## The underlap and its conventions

**On the geometry.** An n-channel InGaAs-type fin carries current along $x$. The gate electrode ends in a flat sidewall at $x=0$. The underlap is the ungated stretch $0<x<x_2$ between this sidewall and the source. Height above a fin face is $y$. The underside of the gate lies at $y=t$, on a gate dielectric of thickness $t=$ 4 nm, and the underlap length is $x_2=$ 10 nm. Spacer and gate dielectric are both modelled as alumina with one assumed relative permittivity of 9, so a single $\varepsilon$ fills the space outside the fin.

**On the electrodes.** The gate is represented by the quarter-plane $x<0$, $y>t$. The fin face and the source surface that continues it form the plane $y=0$, at one potential. The fin is undoped. Its charge is modelled as a sheet of electrons at the surface, with no field in the fin body.

**On the symbol $V$.** The overdrive $V=$ 0.5 V is the gate voltage above the value at which the electron sheet vanishes. The potential $\varphi$ counts from the fin surface, after this offset has been removed: $\varphi=0$ on the fin and $\varphi=V$ on the gate. The letter $Q$ denotes the magnitude of the sheet charge per area.

**On the symbol $W$.** The fin is 30 nm high and 10 nm wide. Its two sidewalls and its top conduct in parallel, so $W$ is twice the height plus the width, 70 nm. Each face is treated as a strip of an infinitely wide plane. The mobility $\mu$ is constant, with an assumed value of 2000 cm²/(V s).

**On the resistance.** Let $\Phi$ be the electrochemical potential of the electrons divided by their charge. The current has magnitude $I=\mu WQ\,|d\Phi/dx|$, which contains drift and diffusion together. A variation of $Q$ along $x$ therefore adds no further term, and

$$dR=\frac{dx}{\mu W Q(x)} .$$

$R$ is taken in the limit of vanishing current, so that the voltage drop along the underlap does not alter $Q$. The potential differences that distinguish regions of different electron density at one $\Phi$ are set to zero beside $V$. This is the meaning of "equipotential surface" here.

## A wrong attempt

**This attempt is wrong. Its final value must not be used.**

> **Line 1.** Gate sidewall and fin surface meet at a right angle. With the polar angle $\theta$ counted from the fin surface, $\varphi=(2/\pi)V\theta$.
>
> **Line 2.** The field at the surface is $(2/\pi)V/x$, so $Q=2\varepsilon V/(\pi x)$.
>
> **Line 3.** Between $x_1$ and $x_2$,
> $$R=\int_{x_1}^{x_2}\frac{\pi x\,dx}{2\mu\varepsilon VW}=\frac{\pi(x_2^2-x_1^2)}{4\mu\varepsilon VW}.$$
>
> **Line 4.** The underlap begins at the sidewall, hence $x_1=0$ and
> $$R_{\text{wrong}}=\frac{\pi x_2^2}{4\mu\varepsilon VW}=\text{ }$$
> 141 Ω. **(Wrong.)**

**On line 1: why the potential is linear in the angle.** The function $\theta$ is harmonic, and $(2/\pi)V\theta$ takes the values 0 on the fin and $V$ on the sidewall. Another solution could differ from it by terms $r^{\pm 2n}\sin 2n\theta$ with $n=1,2,\dots$, which vanish on both electrodes. Those with positive exponent are unbounded far away, and those with negative exponent are unbounded at the corner. Requiring a bounded potential removes them all.

**On line 2: from angle to charge.** Near the surface $\theta=\arctan(y/x)$, so $\partial\theta/\partial y=1/x$ at $y=0$. The field therefore has magnitude $(2/\pi)V/x$. Gauss's law, with no field inside the fin, gives $Q=\varepsilon\,\partial\varphi/\partial y=2\varepsilon V/(\pi x)$.

**On line 3: where the square comes from.** The charge falls as $1/x$, so the resistance per length rises as $x$. Its integral is quadratic. For electrodes that meet at the corner, lines 1 to 3 are correct.

## The symptom

**On the charge behind line 4.** The attempt gives a finite resistance, which hides the trouble. The charge between $x_1$ and $x_2$ that belongs to line 2 is

$$W\int_{x_1}^{x_2}\frac{2\varepsilon V}{\pi x}\,dx=\frac{2\varepsilon VW}{\pi}\ln\frac{x_2}{x_1},$$

and it diverges as $x_1\to0$. The resistance stays finite because it contains $1/Q$, which goes to zero at the same place. The attempt has inserted a perfectly conducting point at the gate edge.

**On a bound that the attempt breaks.** Consider the slab $0<y<t$. On its lower face $\varphi=0$. On its upper face $\varphi\le V$, because no potential in the space between the electrodes exceeds that of the gate. The function $Vy/t$ equals 0 on the lower face and $V$ on the upper one. By the maximum principle for bounded harmonic functions, $\varphi\le Vy/t$ throughout the slab. Both functions vanish at $y=0$, so their slopes there obey the same inequality:

$$Q(x)\le\frac{\varepsilon V}{t}.$$

Line 2 exceeds this parallel-plate value for every $x<2t/\pi$.

**On the same bound in ohms.** The inequality for $Q$ gives a lower bound for the resistance of the stretch from 0 to $x$:

$$R(0,x)\ge\frac{t\,x}{\mu\varepsilon VW}.$$

Line 4, applied to this stretch, gives $\pi x^2/(4\mu\varepsilon VW)$. This lies below the bound for every $x<4t/\pi$. At $x=t$ the ratio of the two is $\pi/4$. In the model fin the bound for the first 4 nm is 28.7 Ω, and the attempt assigns 22.5 Ω to them.

## The faulty line

**On line 1.** The fault is the premise that the gate sidewall meets the fin surface. Line 2 was derived for a sidewall that reaches the fin surface. Here the sidewall stops at height $t$, and the gate dielectric occupies the gap. The surface field near $x=0$ is limited by the distance $t$, while the formula used in line 4 lets it grow without limit. The lower limit $x_1=0$ in line 4 is right, since the underlap starts at the sidewall; the charge taken from line 2 is not.

**On a repair that fails as well.** One may keep $x_1=t$ in line 3 and call the result the underlap resistance. That removes the first stretch from the current path, although the current still has to cross it. The result is 118 Ω, lower than the value of line 4. A lower limit $x_1>0$ in line 3 leaves out the part before $x_1$, and the rest is still computed with the charge of line 2, which belongs to a sidewall that reaches the fin surface.

## The mended derivation

**On the map.** The region between the electrodes is the image of the upper half-plane of a complex variable $\zeta$. Let $z=x+iy$. The positive real $\zeta$ axis goes to the fin surface, the negative one to the gate, $\zeta=0$ to the far end of the gap under the gate, and $\zeta=-1$ to the gate corner $z=it$. The interior angles are 0 at the gap end and $3\pi/2$ at the corner. The Schwarz–Christoffel formula turns them into the exponents $-1$ and $+1/2$:

$$\frac{dz}{d\zeta}=C\,\frac{\sqrt{1+\zeta}}{\zeta}.$$

**On the constant $C$.** A small half-circle from positive to negative $\zeta$ around the origin changes $z$ by $i\pi C$. On the other side it leads from the fin surface up to the gate underside, a change of $it$. Hence $C=t/\pi$.

**On the integration.** Put $s=\sqrt{1+\zeta}$, so that $s\,ds=d\zeta/2$. Then

$$z=\frac{2t}{\pi}\left[s+\frac12\ln\frac{s-1}{s+1}\right].$$

The additive constant is zero: at the gate corner $s=0$, the logarithm is $i\pi$, and $z=it$ as required. For $0<s<1$ the logarithm has imaginary part $\pi$, which gives the underside $y=t$. For imaginary $s$ the fraction has modulus 1, so $x=0$, which is the sidewall.

**On the position along the fin.** On the fin surface $s$ is real and larger than 1. With $2\operatorname{arcoth}s=\ln\frac{s+1}{s-1}$ the position is

$$x=\frac{2t}{\pi}\,(s-\operatorname{arcoth}s).$$

The sidewall plane $x=0$ corresponds to $s=s_0$ with $s_0\tanh s_0=1$, that is $s_0=$ 1.1997. The far end $x_2$ corresponds to a value $s_2$, which this equation fixes; in the model fin $s_2=$ 4.171.

**On the charge.** The potential is $\varphi=(V/\pi)\arg\zeta$: bounded, harmonic, 0 on the fin and $V$ on the gate. At real positive $\zeta$ the derivative of $\arg\zeta$ with respect to the imaginary part of $\zeta$ is $1/\zeta$. Therefore

$$Q=\frac{\varepsilon V}{\pi\zeta}\,\frac{d\zeta}{dz}=\frac{\varepsilon V}{t\,s}.$$

Far under the gate $s\to1$ and $Q\to\varepsilon V/t$, the parallel-plate value. Far out in the underlap $s$ approaches $\pi x/(2t)$ in ratio, and $Q$ approaches the $2\varepsilon V/(\pi x)$ of line 2. Since $s>1$, the bound that exposed the attempt is respected everywhere.

**On the total charge.** From the position formula, $dx=(2t/\pi)\,s^2ds/(s^2-1)$. The charge of the underlap is

$$W\int_0^{x_2}Q\,dx=\frac{\varepsilon VW}{\pi}\ln\frac{s_2^2-1}{s_0^2-1}.$$

It is finite, and in the model fin it amounts to 20.1 electrons.

**On the resistance.** Insert $Q$ and $dx$ into $dR$:

$$R=\frac{2t^2}{\pi\mu\varepsilon VW}\int_{s_0}^{s_2}\frac{s^3}{s^2-1}\,ds .$$

Because $s^3/(s^2-1)=s+s/(s^2-1)$, the integral is elementary:

$$\boxed{R=\frac{t^2}{\pi\mu\varepsilon VW}\left[s^2+\ln(s^2-1)\right]_{s_0}^{s_2}}$$

For a part of the underlap that starts at $x_1>0$, the lower limit is the $s_1$ that belongs to $x_1$.

**On what remains of the quadratic law.** Let $t\to0$ at fixed $x_1>0$ and $x_2$. Then $s$ grows without limit at both ends, $\operatorname{arcoth}s\to0$, and $ts\to\pi x/2$. The term $t^2\ln(s^2-1)$ goes to zero. What is left is

$$R\to\frac{\pi(x_2^2-x_1^2)}{4\mu\varepsilon VW},$$

which is line 3. The quadratic law is thus the limit of a gate dielectric that is thin beside both $x_1$ and $x_2$.

**On the sign of the error.** Solve the position formula for $s$ and use $dR/dx=ts/(\mu\varepsilon VW)$:

$$\frac{dR}{dx}=\frac{1}{\mu\varepsilon VW}\left[\frac{\pi x}{2}+t\operatorname{arcoth}s\right].$$

The first term is the resistance per length of the attempt. The second is positive for every $s>1$. Line 4 therefore underestimates the resistance for every underlap length and every $t>0$.

**On the growth of the error.** For $x_2\gg t$ the difference $s_2^2-(\pi x_2/2t)^2$ approaches twice the limit of $s\operatorname{arcoth}s$, which is unity. The logarithm approaches $2\ln(\pi x_2/2t)$. The missing resistance then becomes

$$R-R_{\text{wrong}}\simeq\frac{t^2}{\pi\mu\varepsilon VW}\left[2\ln\frac{\pi x_2}{2t}+2-s_0^2-\ln(s_0^2-1)\right].$$

It grows as the logarithm of the underlap length, while $R$ itself grows as the square. The absolute error increases with $x_2$, and the relative error tends to zero as $x_2/t\to\infty$.

## The size of the error in the fin

**On the model values.** The resistances below rest on the assumed mobility and permittivity and belong to the model fin.

| Stretch | With $Q=2\varepsilon V/(\pi x)$ | With the gap included |
|---|---|---|
| 0 to $t$ | 22.5 Ω | 45.4 Ω |
| $t$ to $x_2$ | 118 Ω | 133 Ω |
| 0 to $x_2$ | 141 Ω | 179 Ω |

The mended resistance of one underlap is 179 Ω. The wrong attempt misses 38.0 Ω of it, or 21.2 % of the mended value. The logarithmic formula for the missing part gives 37.6 Ω.

**On where the missing part sits.** The first stretch, of length $t$, contributes 22.9 Ω to the error. The remainder of the underlap contributes 15.1 Ω, because the absence of gate metal below $y=t$ also lowers the charge beyond $x=t$. Correcting the first stretch alone would leave this second part uncorrected.

The plot below shows the resistance per length along the underlap of the model fin, with $t=$ 4 nm, $V=$ 0.5 V, $W=$ 70 nm and the assumed mobility and permittivity held fixed. The area between the two curves is the missing resistance, and the line $x=t$ divides it into the two parts just named. The attempt starts from zero and runs below the parallel-plate bound near the sidewall, while the mended curve stays above the bound everywhere and draws closer to the attempt as $x$ increases.

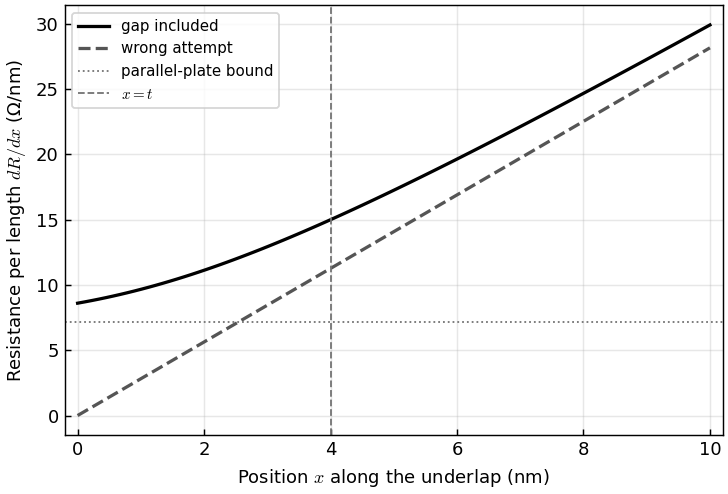

**On what the percentage depends on.** Mobility, permittivity, overdrive and width enter both resistances through the common factor $1/(\mu\varepsilon VW)$. They cancel in the ratio, which depends on $x_2/t$ alone. The relative error is therefore free of the assumed material parameters, under the stated premises of one permittivity, constant mobility and an equipotential surface.

| $x_2/t$ | Shortfall of line 4 relative to the mended $R$ |
|---|---|
| 1 | 50.4 % |
| 2 | 27.5 % |
| 5 | 8.21 % |
| 10 | 2.72 % |

**On shrinking the spacer.** If $x_2$ is reduced at fixed $t$, the ratio $x_2/t$ falls, and the shortfall rises along the table. If both lengths are reduced by the same factor, the ratio and the percentage stay the same, while both resistances fall with the square of that factor at fixed $\mu\varepsilon VW$.